# Chern number modulo $n$ from rotation eigenvalues

## Conventions and statement

Consider independent electrons in a two-dimensional crystal. Let $N$ bands, called occupied, be separated from all other bands at every wave vector, with a projector that depends smoothly on $\mathbf k$. Their cell-periodic functions $u_{j\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}\psi_{j\mathbf k}$ form a normalised Slater determinant $\Phi(\mathbf k)$. A unitary change of occupied basis multiplies $\Phi$ by a phase, so the bands define one complex line $L_{\mathbf k}$ at each $\mathbf k$. The lines at $\mathbf k$ and $\mathbf k+\mathbf G$, with $\mathbf G$ a reciprocal lattice vector, are identified through the factor $e^{-i\mathbf G\cdot\mathbf r}$, which makes the Brillouin zone a torus. The Berry connection, curvature and Chern number are

$$\mathbf A=i\langle\Phi|\nabla_{\mathbf k}\Phi\rangle,\qquad \Omega=\partial_{k_x}A_y-\partial_{k_y}A_x,\qquad C=\frac1{2\pi}\int_{\rm BZ}\Omega\,d^2k. \tag{1}$$

The Hamiltonian commutes with the counterclockwise rotation $\hat C_n=\exp(-2\pi iJ_z/n\hbar)$, where $n=2,3,4$ or $6$ and $J_z$ is the total angular momentum about the axis. This operator does not depend on $\mathbf k$ and maps $L_{\mathbf k}$ to $L_{R_n\mathbf k}$, where $R_n$ turns $\mathbf k$ by $2\pi/n$. For a divisor $m$ of $n$ we set $\hat C_m=\hat C_n^{\,n/m}$. On one electron $\hat C_n^{\,n}=(-1)^F$, with $F=1$ for spin one-half and $F=0$ for spinless particles. On the determinant, therefore,

$$\hat C_n^{\,n}=s,\qquad s=(-1)^{NF}.$$

Where $R_m$ fixes a point of the torus, $\hat C_m$ acts on the line as a number $\chi_m$, the product of the eigenvalues of the occupied bands, and $\chi_m^m=s$. We write $\zeta,\theta,\xi,\eta$ for $\chi_2,\chi_3,\chi_4,\chi_6$. The largest such $m$ is the order of the point, and points with $m>1$ are called special. The orbit of such a point has $n/m$ members, which share one $\chi_m$ because $\hat C_m$ commutes with $\hat C_n$.

For $n=2$ and $4$, take a right-handed primitive reciprocal basis $\mathbf b_1,\mathbf b_2$, spanning a square for $n=4$, and put $X=\mathbf b_1/2$, $Y=\mathbf b_2/2$, $M=X+Y$. For $n=3$ and $6$, $K$ and $K'$ are adjacent corners of the hexagonal zone and $M$ is an edge midpoint. The origin is $\Gamma$. The rotation $R_m$ fixes $\det(1-R_m)=2-2\cos(2\pi/m)$ points of the torus, that is $4,3,2,1$ for $m=2,3,4,6$, so the following list is complete.

| $n$ | One point of each orbit | Orders $m$ | Orbit sizes $n/m$ |
|---|---|---|---|
| 2 | $\Gamma,X,Y,M$ | 2, 2, 2, 2 | 1, 1, 1, 1 |
| 3 | $\Gamma,K,K'$ | 3, 3, 3 | 1, 1, 1 |
| 4 | $\Gamma,M,Y$ | 4, 4, 2 | 1, 1, 2 |
| 6 | $\Gamma,K,M$ | 6, 3, 2 | 1, 2, 3 |

The result to be derived is

$$\begin{aligned}
n=2:&& (-1)^C&=\zeta(\Gamma)\,\zeta(X)\,\zeta(Y)\,\zeta(M),\\
n=3:&& e^{2\pi iC/3}&=s\,\theta(\Gamma)\,\theta(K)\,\theta(K'),\\
n=4:&& i^{\,C}&=s\,\xi(\Gamma)\,\xi(M)\,\zeta(Y),\\
n=6:&& e^{i\pi C/3}&=s\,\eta(\Gamma)\,\theta(K)\,\zeta(M).
\end{aligned}\tag{2}$$

The sign $s$ supplies one factor $(-1)^F$ per occupied band.

## First derivation: parallel transport round a sector

Parallel transport along a path $\gamma$ carries a unit vector $v\in L_{\mathbf k}$ so that $\langle v|dv\rangle=0$. Writing $v=e^{i\delta}\Phi$ gives $d\delta=\mathbf A\cdot d\mathbf k$, so the transport operator $T_\gamma$ of a closed path is the phase $\exp(i\oint\mathbf A\cdot d\mathbf k)$.

The rotation is unitary and independent of $\mathbf k$, so it preserves the condition $\langle v|dv\rangle=0$:

$$T_{R_m\gamma}=\hat C_m\,T_\gamma\,\hat C_m^{-1}. \tag{3}$$

Applied to small loops, whose orientation the rotation preserves, this gives $\Omega(R_n\mathbf k)=\Omega(\mathbf k)$. A polygon $D$ whose $n$ rotated copies tile the torus therefore carries the flux $2\pi C/n$. As a region of the $\mathbf k$ plane $D$ is contractible, so $\Phi$ can be chosen smooth on it. Stokes' theorem gives, for the counterclockwise boundary,

$$T_{\partial D}=e^{2\pi iC/n}. \tag{4}$$

### Threefold, fourfold and sixfold axes

Choose for $D$ a kite with counterclockwise vertices $\Gamma,P,Q,P'$, where $P'=R_nP$ and $Q$ has order $m$:

- For $n=3$, $P,Q,P'$ are consecutive zone corners of types $K',K,K'$, and $m=3$.
- For $n=4$, they are $X,M,Y$, and $m=4$.
- For $n=6$, $Q=K$, the points $P,P'$ are the midpoints of the two edges that meet there, and $m=3$.

In each case the interior angle at $Q$ is $2\pi/m$, and a clockwise turn through this angle about $Q$ takes $P$ to $P'$. Since $R_m$ fixes $Q$ on the torus, that turn equals $R_m^{-1}$ up to a reciprocal lattice vector.

Let $\gamma_1$ run from $\Gamma$ to $P$ and $\gamma_2$ from $P$ to $Q$, with transports $T_1$ and $T_2$. The other two edges are $R_m^{-1}\gamma_2$ and $R_n\gamma_1$, both traversed backwards. By (3),

$$\begin{aligned}
T_{\partial D}&=\big(\hat C_nT_1^{-1}\hat C_n^{-1}\big)\big(\hat C_m^{-1}T_2^{-1}\hat C_m\big)\,T_2T_1\\
&=\hat C_n\,T_1^{-1}\,(\hat C_m\hat C_n)^{-1}\,T_2^{-1}\,\hat C_m\,T_2T_1 .
\end{aligned}$$

Read from the right, $\hat C_m$ acts at $Q$, $(\hat C_m\hat C_n)^{-1}$ at $P$, and $\hat C_n$ at $\Gamma$. Each rotation fixes the point at which it acts and is a number there. The transports then cancel in pairs, and (4) becomes

$$e^{2\pi iC/n}=\frac{\chi_n(\Gamma)\,\chi_m(Q)}{(\hat C_m\hat C_n)\big|_P}.$$

For $n=3$ the denominator is $\theta(K')^2$, whose inverse is $s\,\theta(K')$ because $\theta^3=s$. For $n=4$ it is $\zeta(X)=\zeta(Y)$, since $\hat C_4^2=\hat C_2$. For $n=6$ it is $\zeta(M)$, since $\hat C_3\hat C_6=\hat C_2$. With $\zeta^{-1}=s\zeta$, these are the last three lines of (2).

### Twofold axis

Take the half zone $\mathbf k=x_1\mathbf b_1+x_2\mathbf b_2$ with $|x_1|\le1/2$ and $0\le x_2\le1/2$. Its two sides are one path on the torus, traversed in opposite directions, so their transports cancel. The bottom and top edges are closed loops.

For the path $\gamma$ from $\Gamma$ to $X$, (3) reads $T_{R_2\gamma}=[\zeta(X)/\zeta(\Gamma)]\,T_\gamma$. The bottom edge is $R_2\gamma$ reversed followed by $\gamma$, and so contributes $\zeta(\Gamma)/\zeta(X)$. The same argument for the top edge, which runs the opposite way, gives $\zeta(M)/\zeta(Y)$. Hence

$$(-1)^C=\frac{\zeta(\Gamma)\,\zeta(M)}{\zeta(X)\,\zeta(Y)}.$$

Moving both denominators into the numerator produces $s^2=1$ and the first line of (2).

## Second derivation: zeros of a symmetric section

### The Chern number as a count of zeros

A section is a smooth choice of a vector $\Psi(\mathbf k)\in L_{\mathbf k}$ over the whole torus, not normalised and allowed to vanish. Suppose its zeros are isolated. Near one of them write $\Psi=f\,e$, with $e$ a smooth unit vector and $f$ a complex function. The winding number $w$ is the increase of $\arg f$ on a small counterclockwise circle, divided by $2\pi$.

Away from the zeros, $\Phi=\Psi/|\Psi|$ is a smooth gauge. Near a zero its connection is $\mathbf A=\mathbf A_e-\nabla\arg f$, where $\mathbf A_e$ is the smooth connection of $e$. Remove a small disc round each zero and apply Stokes' theorem to the rest of the torus, whose boundary circles run clockwise. As the discs shrink, the integrals of $\mathbf A_e$ vanish and each circle contributes $2\pi w$, so

$$C=\sum_{\text{zeros}}w. \tag{5}$$

### Windings forced by symmetry

Choose a number $\mu$ with $\mu^n=s$. The operator $\hat C_n/\mu$ has $n$th power one, so we may require

$$\hat C_n\Psi(\mathbf k)=\mu\,\Psi(R_n\mathbf k). \tag{6}$$

Near a special point $\mathbf k_0$ of order $m$, define $e(\mathbf q)$ by projecting a unit vector of $L_{\mathbf k_0}$ onto $L_{\mathbf k_0+\mathbf q}$ and normalising. The rotation takes the projector at $\mathbf q$ into the projector at $R_m\mathbf q$, so $\hat C_m e(\mathbf q)=\chi_m\,e(R_m\mathbf q)$. Inserting $\Psi=fe$ into (6), applied $n/m$ times, gives

$$f(R_m\mathbf q)=\chi_m\,\mu^{-n/m}f(\mathbf q).$$

The phase of $f$ thus advances by the same amount on each of $m$ equal arcs of a circle round $\mathbf k_0$. That amount is $2\pi w/m$, and therefore

$$e^{2\pi iw/m}=\chi_m\,\mu^{-n/m}. \tag{7}$$

If $\Psi$ does not vanish at $\mathbf k_0$, this holds with $w=0$.

### Existence of the section

The right side of (7) is an $m$th root of unity, so an integer $w$ solves it. In a small disc round one point of each orbit, set $f=(q_x\pm iq_y)^{|w|}$, with the sign of $w$, and copy this to the rest of the orbit by (6).

Off the special points the rotations act freely. Identifying $L_{\mathbf k}$ with $L_{R_n\mathbf k}$ through $\hat C_n/\mu$ then defines a line bundle on the quotient surface, whose sections are the solutions of (6). Extend the local choices over this surface with cutoff functions. By the transversality theorem, a small perturbation away from the special points makes all remaining zeros isolated, and by compactness they are finite in number. Lifting back to the torus gives the required section.

### Counting

Rotations preserve orientation, so all zeros of one orbit have the same winding number. Zeros off the special points come in orbits of $n$ and contribute $n\ell$ to (5), with $\ell$ an integer. Hence

$$C=n\ell+\sum_{\text{special orbits}}\frac nm\,w. \tag{8}$$

Exponentiating and using (7),

$$e^{2\pi iC/n}=\prod_{\text{special orbits}}e^{2\pi iw/m}=\mu^{-\nu}\prod_{\text{special orbits}}\chi_m,$$

where $\nu=\sum n/m$ is the number of special points. The table gives $\nu=n$ for $n=3,4,6$, so that $\mu^{-\nu}=s$. For $n=2$ it gives $\nu=4$, so that $\mu^{-\nu}=s^2=1$. The choice of $\mu$ drops out, and all four lines of (2) follow.

## What each route assumes

**Both routes** use lattice periodicity, a smooth occupied projector of constant rank, and a unitary rotation with $\hat C_n^{\,n}=(-1)^F$. All eigenvalues must belong to powers of this one rotation. Degeneracies among the occupied bands are allowed, because both routes work with the determinant. Neither uses time reversal or a mirror. Reversing either the sign of $\mathbf A$ or the sense of rotation replaces $C$ by $-C$ in (2).

**The first route** needs a connection that obeys (3), which the $\mathbf k$-independent action of $\hat C_n$ on the cell-periodic functions provides. It also needs a sector whose edges are paired by symmetry. It requires no section over the whole torus. It determines the flux through the sector modulo $2\pi$, and a flux of $2\pi$ per sector changes $C$ by $n$.

**The second route** needs the complete list of special orbits and the transversality theorem. It requires neither a sector nor a symmetric curvature, since the argument for (5) holds for any smooth connection on the lines $L_{\mathbf k}$. The integer it leaves open is $\ell$ in (8), the net winding of the remaining orbits of zeros.

## Application: a kagome flat band with spin-orbit coupling

Take a model ferromagnetic kagome monolayer with lattice constant $a$, one rotationally symmetric orbital per site, and all spins along $+z$, so that $F=1$. The sixfold axis passes through a hexagon centre. The three sites lie at $\boldsymbol\tau_1,\boldsymbol\tau_2,\boldsymbol\tau_3$, of length $a/2$ and polar angles $0,\pi/3,2\pi/3$. A counterclockwise nearest-neighbour hop round a hexagon has amplitude $h=-(t+i\lambda)=-|h|e^{i\varphi}$, where $t>0$ and $\lambda$ is the spin-orbit coupling. With Bloch phases taken at the site positions and $c_j=\cos(\mathbf k\cdot\boldsymbol\tau_j)$,

$$H(\mathbf k)=2\begin{pmatrix}0&h^*c_3&hc_2\\ hc_3&0&h^*c_1\\ h^*c_2&hc_1&0\end{pmatrix}.$$

Put $g=c_1c_2c_3$ and $\varepsilon=E/2|h|$. Since $\boldsymbol\tau_2=\boldsymbol\tau_1+\boldsymbol\tau_3$, we have $\sum_jc_j^2=1+2g$, and the energies obey

$$\varepsilon^3-(1+2g)\,\varepsilon+2g\cos3\varphi=0.$$

For $\lambda=0$ the largest root is $\varepsilon=1$, a flat band at $E=2t$. The discriminant is $4[(1+2g)^3-27g^2\cos^23\varphi]$, and the inequality of arithmetic and geometric means gives $(1+2g)^3\ge27g^2$. For $0<\lambda<\sqrt3\,t$ the discriminant is therefore positive everywhere, and (2) applies to each band with $N=1$, $s=-1$.

Let $\Pi$ be the site permutation $1\to2\to3\to1$, with eigenvalues $p$ obeying $p^3=1$. At a point fixed by $R_m$,

$$\hat C_m=e^{-i\pi/m}\,\mathrm{diag}\big(e^{i\mathbf G\cdot\boldsymbol\tau_j}\big)\,\Pi^{6/m},\qquad \mathbf G=R_m\mathbf k-\mathbf k,$$

where the first factor rotates the spin.

- At $\Gamma$, $H=2(h\Pi+h^*\Pi^\dagger)$, so $E=4\,\mathrm{Re}(hp)$ and $\eta=e^{-i\pi/6}p$.
- At $K=(4\pi/3a,0)$, reversing the sign of orbital 1 turns $H$ into $-(h\Pi+h^*\Pi^\dagger)$ and $\hat C_3$ into $e^{-i\pi/3}\Pi^2$. Thus $E=-2\,\mathrm{Re}(hp)$ and $\theta=e^{-i\pi/3}p^2$.
- At $M=(0,2\pi/(\sqrt3\,a))$, site 1 decouples and $\hat C_2=-i\,\mathrm{diag}(1,-1,-1)$.

Ordering the states by energy and applying (2) gives:

| Band | $E(\Gamma)$ | $\eta$ | $E(K)$ | $\theta$ | $E(M)$ | $\zeta$ | $C$ mod 6 |
|---|---|---|---|---|---|---|---|
| upper | $2t+2\sqrt3\lambda$ | $i$ | $2t$ | $e^{-i\pi/3}$ | $2\lvert h\rvert$ | $i$ | $-1$ |
| middle | $2t-2\sqrt3\lambda$ | $e^{-5i\pi/6}$ | $-t+\sqrt3\lambda$ | $e^{i\pi/3}$ | $0$ | $-i$ | $0$ |
| lower | $-4t$ | $e^{-i\pi/6}$ | $-t-\sqrt3\lambda$ | $-1$ | $-2\lvert h\rvert$ | $i$ | $1$ |

For the upper band, which descends from the flat band, the first route gives the phase $e^{-i\pi/3}$ round the kite. In the second route, with $\mu=-e^{-i\pi/6}$, condition (7) is met by $w=0$ at $K$ and $M$ and $w=-1$ at $\Gamma$.

The integer itself follows from (1). With $z=e^{i\varphi}$, an unnormalised eigenvector is

$$\big(\varepsilon^2-c_1^2,\;\; z^{-2}c_1c_2-\varepsilon zc_3,\;\; z^2c_1c_3-\varepsilon z^{-1}c_2\big).$$

In the coordinates $\alpha=\mathbf k\cdot\boldsymbol\tau_1$ and $\beta=\mathbf k\cdot\boldsymbol\tau_3$, each running from $0$ to $\pi$, its curvature is

$$\Omega\,d^2k=-\frac{8\,\varepsilon\,(1+2g)(1-g)\sin3\varphi}{(3\varepsilon^2-1-2g)^3}\,d\alpha\,d\beta .$$

For assumed model parameters $t$ = 100 meV and $\lambda$ = 10 meV, the gap below the upper band at $\Gamma$ is $4\sqrt3\,\lambda$ = 69.3 meV. Numerical integration of the curvature of this band gives $C$ = -1.000, in agreement with the residue $-1$ modulo 6 fixed by its three rotation eigenvalues.

The wave number $k_x$ runs in the figure from $\Gamma$ through $K$ to the point $(2\pi/a,0)$ of the orbit of $M$, and the three bands are drawn for $t$ = 100 meV and $\lambda$ = 10 meV, each labelled with the residue that (2) assigns to it. Spin-orbit coupling separates the upper band from the middle one at $\Gamma$, and the middle band from the lower one at $K$, where the gap is $2\sqrt3\,\lambda$ = 34.6 meV. The upper band stays close to the flat-band energy $2t$ except near $\Gamma$.

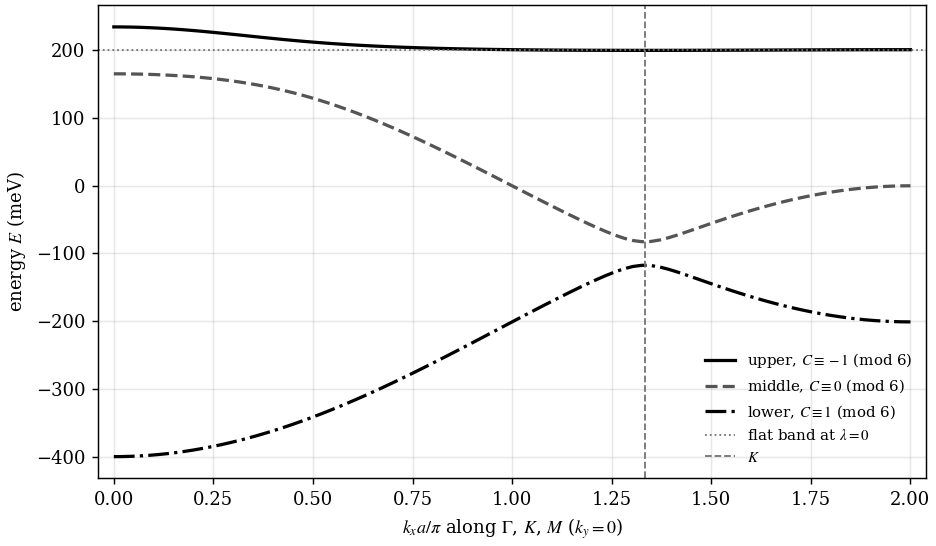

